# Reflection uncertainty in the impedance of a small inductor

## Problem

A model inductor consists of $L$ = 0.3 nH in series with an assumed resistance $R$ = 0.6 Ω. It is measured as a one-port at $f$ = 5 GHz against a real reference impedance $Z_0$ = 50 Ω. The reading differs from the true reflection coefficient $\Gamma$ by a complex error $\delta\Gamma$ of unknown phase, with $|\delta\Gamma|\le u$ and $u$ = 0.005.

Take $f$ and $Z_0$ as error-free. With time dependence $e^{j\omega t}$ and $\omega=2\pi f$, the impedance is $Z=R+jX$, where $X=\omega L$.

1. Derive the relative uncertainty of $Z$ and find where it is smallest.
2. Find the worst-case errors of $Z$, $L$, $R$ and $Q=X/R$.
3. What bound $u$ keeps the first-order error of $Q$ within 5 %?

## Solution

### 1. From reflection to impedance

Impedance and reflection coefficient are related by

$$Z=Z_0\frac{1+\Gamma}{1-\Gamma}=\frac{2Z_0}{1-\Gamma}-Z_0,\qquad 1-\Gamma=\frac{2Z_0}{Z+Z_0}.$$

Subtracting the true impedance from the one inferred at $\Gamma+\delta\Gamma$ gives

$$\delta Z=\frac{2Z_0\,\delta\Gamma}{(1-\Gamma)(1-\Gamma-\delta\Gamma)}=\frac{(Z+Z_0)^2}{2Z_0}\,\frac{\delta\Gamma}{1-\eta},\qquad \eta=\frac{\delta\Gamma}{1-\Gamma}.$$

For $|\eta|\ll1$ we replace $1-\eta$ by 1, which changes $\delta Z$ by the fraction $|\eta|$. The error disc around $\Gamma$ then maps onto a disc around $Z$ of radius

$$\rho=\frac{|Z+Z_0|^2}{2Z_0}\,u.$$

The relative uncertainty is therefore

$$\left|\frac{\delta Z}{Z}\right|\le Su,\qquad S=\frac{|Z+Z_0|^2}{2Z_0|Z|}.$$

Writing $Z=|Z|e^{j\theta}$ and expanding the square gives

$$S=\frac12\left(\frac{|Z|}{Z_0}+\frac{Z_0}{|Z|}\right)+\cos\theta.$$

At fixed phase, $S$ is smallest at $|Z|=Z_0$. For a positive real $Z$ the minimum uncertainty is thus $2u$, and for a pure reactance it is $u$. Far from match, $S$ grows as $Z_0/(2|Z|)$ for small impedances and as $|Z|/(2Z_0)$ for large ones.

### 2. Errors for the inductor

The data give $X$ = 9.42 Ω, $|Z|$ = 9.44 Ω and $|Z+Z_0|$ = 51.5 Ω. The linearization changes $\delta Z$ by a fraction of at most $u|Z+Z_0|/(2Z_0)$ = 0.26 %.

The sensitivity is $S$ = 2.81, so the impedance is uncertain by $Su$ = 1.40 %, or $\rho$ = 0.132 Ω.

Because the phase of $\delta\Gamma$ is unknown, the whole of $\rho$ can fall on either $X$ or $R$:

| Quantity | Worst-case error | Relative error |
|---|---|---|
| $L$ | $\rho/\omega$ = 4.22 pH | $\rho/X$ = 1.41 % |
| $R$ | $\rho$ = 0.132 Ω | $\rho/R$ = 22.1 % |

The relative error of $R$ is that of $L$ multiplied by $Q$ = 15.7.

To first order, $\delta Q/Q=\delta X/X-\delta R/R$. With $\delta R^2+\delta X^2\le\rho^2$, the Cauchy–Schwarz inequality gives

$$\left|\frac{\delta Q}{Q}\right|\le\rho\sqrt{\frac1{X^2}+\frac1{R^2}}=Su\left(Q+\frac1Q\right),$$

which is 22.1 %.

To keep the nonlinear dependence of $Q$ on $R$, use $Q=\tan\theta$. Since $\rho<R<X$, the disc lies in the first quadrant, and its tangents from the origin set the limits

$$Q_\pm=\tan\left[\theta\pm\arcsin(Su)\right].$$

The extracted $Q$ lies between 12.9 and 20.2, an interval that extends farther above the true value than below it.

### 3. Required reflection accuracy

For a relative tolerance $t$ = 5 % on $Q$, the first-order bound requires

$$u\le\frac{t}{S\,(Q+1/Q)}.$$

This limit is 0.00113, or -58.9 dB expressed as $20\log_{10}u$. The reflection measurement that fixes the model's inductance to 1.4 % must therefore have its error reduced by a factor of 4.4 to meet the tolerance on $Q$.

The error of $Q$ stays above the 5 % tolerance at every frequency in the plot of the first-order worst-case relative errors, drawn for fixed $L$ = 0.3 nH, $R$ = 0.6 Ω, $Z_0$ = 50 Ω and $u$ = 0.005. The error of $L$ falls to 0.51 % near 27 GHz, where $X\approx Z_0$, but that of $Q$ follows the error of $R$ once $X\gg R$ and rises with it. A change of frequency alone therefore cannot replace the reduction of $u$.

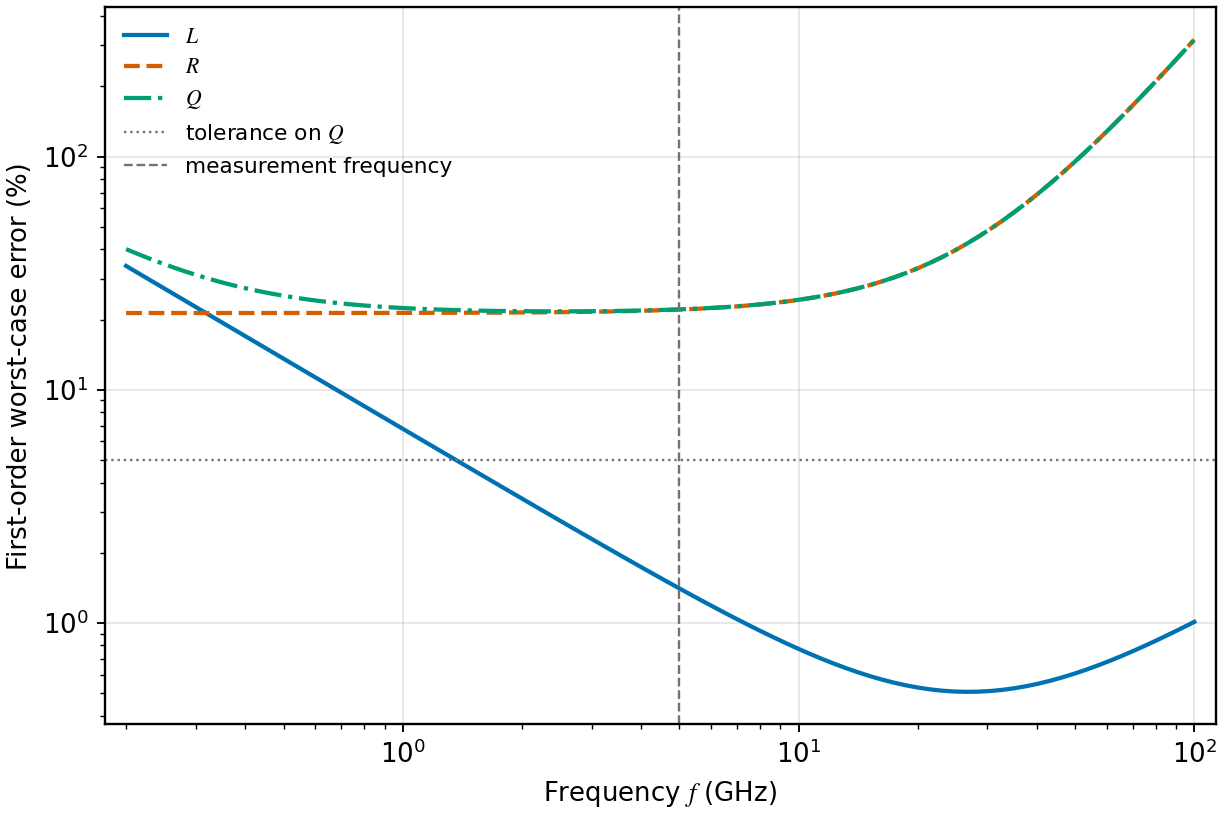

